\section*{Fluorine in a right-angle elbow: which changes cost atoms?}

\textbf{Question.} Atomic fluorine enters a right-angle alumina elbow at low pressure. Some atoms recombine on the wall. What happens to the number of wall hits and to the recombined fraction if

\begin{enumerate}
\item the inflow of atoms is doubled,
\item every dimension of the elbow is doubled,
\item the wall is heated from 300 K to 400 K,
\item both legs are doubled in length at fixed channel width,
\item the elbow is replaced by a straight channel with the same width and wall area?
\end{enumerate}

Each change starts from the same base case.

\subsection*{Premises and base case}

\begin{itemize}
\item Flow is molecular: atoms fly straight from surface to surface, without gas-phase collisions.
\item Atoms enter uniformly over the openings, with the cosine distribution of directions. The wall re-emits atoms by the same cosine law, without memory of the incoming direction.
\item At each wall hit an atom recombines with probability $g$, independent of the flux and of earlier hits. A recombined atom counts as lost.
\item From every wall point, the chance of escape within some fixed number of flights is at least a fixed $p>0$ if nothing recombines.
\end{itemize}

Escape means leaving through \emph{any} opening, including the one facing the source. The recombined fraction $R$ is therefore not the whole shortfall at the chamber, because some surviving atoms return to the source.

The model elbow is a channel of width $w=$ 20 mm, so deep that its end walls are left out. Two equal legs of length $\ell=$ 40 mm leave a square corner region of side $w$. The recombination probability is assumed to be $g=$ 0.02 at 300 K. The numbers below belong to this model, not to a measured alumina surface.

\subsection*{The mean number of hits}

Let $A_{\mathrm w}$ be the wall area and $A_{\mathrm o}$ the total area of the openings. For two surface points $\mathbf r$ and $\mathbf r'$ at distance $s$, define
\begin{equation}
K(\mathbf r,\mathbf r')=\frac{\cos\theta\,\cos\theta'}{\pi s^2}
\end{equation}
if they see each other, and $K=0$ otherwise. The angles are measured from the surface normals. $K$ is symmetric. Its integral over the closed surface, walls plus openings, is 1, since every flight ends somewhere.

Switch recombination off and send a flux $\Phi$ per unit area through every opening. The arrival rate $J$ per unit wall area obeys
\begin{equation}
J(\mathbf r)=\Phi\int_{\mathrm o}K(\mathbf r,\mathbf r')\,dA'
+\int_{\mathrm w}K(\mathbf r,\mathbf r')\,J(\mathbf r')\,dA' .
\end{equation}
The constant $J=\Phi$ solves this equation, because the two integrals of $K$ add to 1. It is also the solution reached from an empty duct. Adding one generation of flights at a time keeps $J\le\Phi$, so the limit is bounded. The difference of two bounded solutions shrinks by at least the factor $1-p$ over the fixed number of flights, and must therefore vanish.

The wall thus receives $\Phi A_{\mathrm w}$ hits per unit time while $\Phi A_{\mathrm o}$ atoms enter. With $N$ the number of hits of one atom before escape,
\begin{equation}
m\equiv\langle N\rangle=\frac{A_{\mathrm w}}{A_{\mathrm o}} .
\end{equation}
The shape of the duct has dropped out. The average runs over all openings, weighted by area. In the equal-leg elbow a mirror reflection exchanges the openings, so the same mean holds for atoms entering from the source side alone.

For the model elbow, per unit depth, the walls measure $4\ell+2w$ and the openings $2w$:
\begin{equation}
m=1+\frac{2\ell}{w} .
\end{equation}
The base case has $m=$ 5.

\subsection*{The ceiling on the loss}

An atom that would make $N$ hits survives them all with probability $(1-g)^N$. Hence
\begin{equation}
R=1-\left\langle(1-g)^N\right\rangle .
\end{equation}
For $0<g<1$ the function $(1-g)^N$ is convex in $N$. Jensen's inequality gives $\langle(1-g)^N\rangle\ge(1-g)^m$, and so
\begin{equation}
R\le B\equiv 1-(1-g)^{A_{\mathrm w}/A_{\mathrm o}} .
\end{equation}
$B$ is a ceiling, not the loss itself. To see how the loss responds at small $g$, expand:
\begin{equation}
R=g\,m-\frac{g^2}{2}\langle N(N-1)\rangle+\dots
\end{equation}
At given $g$, the first term depends on the area ratio alone. The second needs the spread of $N$, which the mean does not supply.

\subsection*{Predictions by reasoning}

\textbf{1. Double the inflow: no change in the fraction.} Neither $g$ nor the distribution of $N$ depends on $\Phi$. $R$, $B$ and $m$ stay put, while the number of atoms recombining per second doubles. This prediction uses the premises of molecular flow and flux-independent $g$ at both inflows.

\textbf{2. Double every dimension: no change.} Wall and openings both grow fourfold in a finite duct, and both double per unit depth in the model. Their ratio is fixed. Moreover, each flight path is magnified without changing its sequence of hits, so the whole distribution of $N$ is preserved. $R$ itself is unchanged, not just its ceiling.

\textbf{3. Heat the wall: the loss rises, by less than $g$ does.} Assume an activated recombination probability,
\begin{equation}
g(T_2)=g(T_1)\exp\left[\frac{E}{k_{\mathrm B}}\left(\frac1{T_1}-\frac1{T_2}\right)\right],
\end{equation}
with an assumed activation energy $E=$ 60 meV. Heating raises $g$ and leaves $m$ alone. For every integer $N\ge1$, $1-(1-g)^N$ increases with $g$, is concave and starts from zero. The average $R$ inherits these properties. Its growth factor therefore lies between 1 and $g(T_2)/g(T_1)$.

\textbf{4. Double the legs: more hits and a higher ceiling.} The mean rises by $2\Delta\ell/w$. The ceiling rises too, but by a smaller factor than $m$, because $1-(1-g)^m$ is concave in $m$ and zero at $m=0$. To first order in $g$, the actual loss follows $m$. Halving $w$ at fixed $\ell$ produces the same shape up to scale, and by prediction 2 the same $R$.

\textbf{5. Straighten the channel: same mean, same ceiling.} The areas are unchanged. Any change in $R$ begins at order $g^2$, through $\langle N(N-1)\rangle$. The mean-hit theorem does not fix its sign.

\subsection*{Calculation of the actual loss}

To put numbers beside the ceilings, divide the perimeter of the channel into strips of width $a=w/2$. The strip model assumes that an atom hitting a wall strip is re-emitted uniformly over that strip.

Number the strip edges around the perimeter, with strip $i$ between edges $i$ and $i+1$. Let $d_{i,j}$ be the length of the shortest path inside the channel between edges $i$ and $j$. In the elbow this path may bend around the inner corner. Hottel's crossed-string rule for diffuse exchange in a deep channel gives the probability of a flight from strip $i$ to strip $j\ne i$:
\begin{equation}
P_{ij}=\frac{d_{i,j}+d_{i+1,j+1}-d_{i+1,j}-d_{i,j+1}}{2a},
\qquad P_{ii}=0 .
\end{equation}
$P$ is symmetric and its rows add to 1, so the mean-hit argument carries over with sums in place of integrals.

Let $Q$ be $P$ with the columns of the opening strips set to zero. Let $\mathbf e$ be the row vector of entry probabilities, uniform over the opening strips, and $\mathbf 1$ a column of ones. The probability of at least $k$ hits without recombination is $\mathbf e\,Q^k\mathbf 1$. Atoms reach hit $k$ unrecombined with the further factor $(1-g)^{k-1}$, and recombine there with probability $g$. Summing over $k\ge1$ gives
\begin{equation}
R=g\,\mathbf e\,\left[\mathsf I-(1-g)Q\right]^{-1}Q\,\mathbf 1 ,
\end{equation}
where $\mathsf I$ is the identity matrix. Dividing by $g$ and setting $g=0$ returns the mean number of hits.

\begin{center}
\begin{tabular}{lccc}
Case & $m$ & Ceiling $B$ & Strip-model $R$ \\
\hline
Base elbow & 5 & 0.09608 & 0.09200 \\
1. Doubled inflow & 5 & 0.09608 & 0.09200 \\
2. Doubled dimensions & 5 & 0.09608 & 0.09200 \\
3. Heated wall & 5 & 0.1663 & 0.1547 \\
4. Doubled legs & 9 & 0.1663 & 0.1496 \\
5. Straight channel & 5 & 0.09608 & 0.09048 \\
\end{tabular}
\end{center}

\subsection*{Reading the response}

\textbf{Heating.} The recombination probability grows to 0.0357, a factor of 1.79. The loss grows by a factor of 1.68, inside the predicted interval. The ceiling grows by a factor of 1.73.

\textbf{Longer legs.} With $\ell=$ 80 mm, the mean number of hits grows by a factor of 1.80, the ceiling by 1.73 and the strip-model loss by 1.63. Doubling the leg length does not double $m$, because the corner contributes the constant 1 in $m=1+2\ell/w$.

Heating the wall and doubling the legs lift the ceiling to nearly the same height, but the strip-model loss ends up higher for the heated wall. The curves show $B$ against $g$ for $\ell=$ 40 mm and $\ell=$ 80 mm at fixed $w=$ 20 mm. The points give $R$ for the base elbow and the doubled legs at $g=$ 0.02, and for the heated wall at $g=$ 0.0357; each lies below its own ceiling.

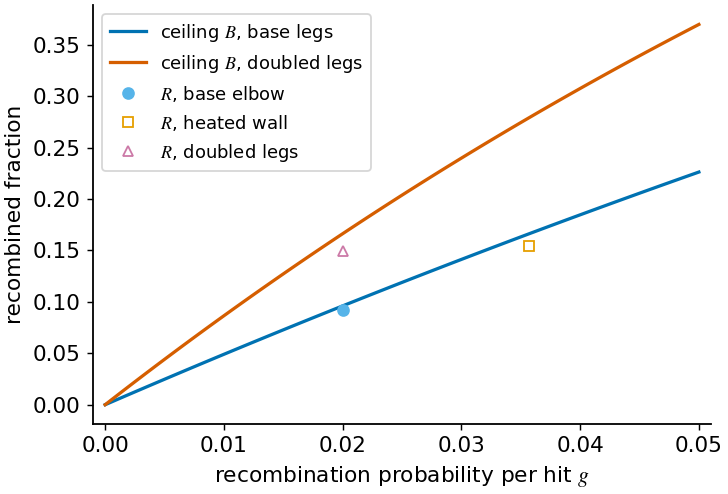

\textbf{Straightening.} The loss changes from 0.09200 to 0.09048, while $m$ and $B$ do not move. At equal wall and opening areas, the bend therefore adds no hits on average. It redistributes them among the atoms.

For a new duct under the same premises, first compare $A_{\mathrm w}/A_{\mathrm o}$, then ask whether $g$ has changed. These two quantities fix the ceiling. The actual loss also requires the distribution of hits.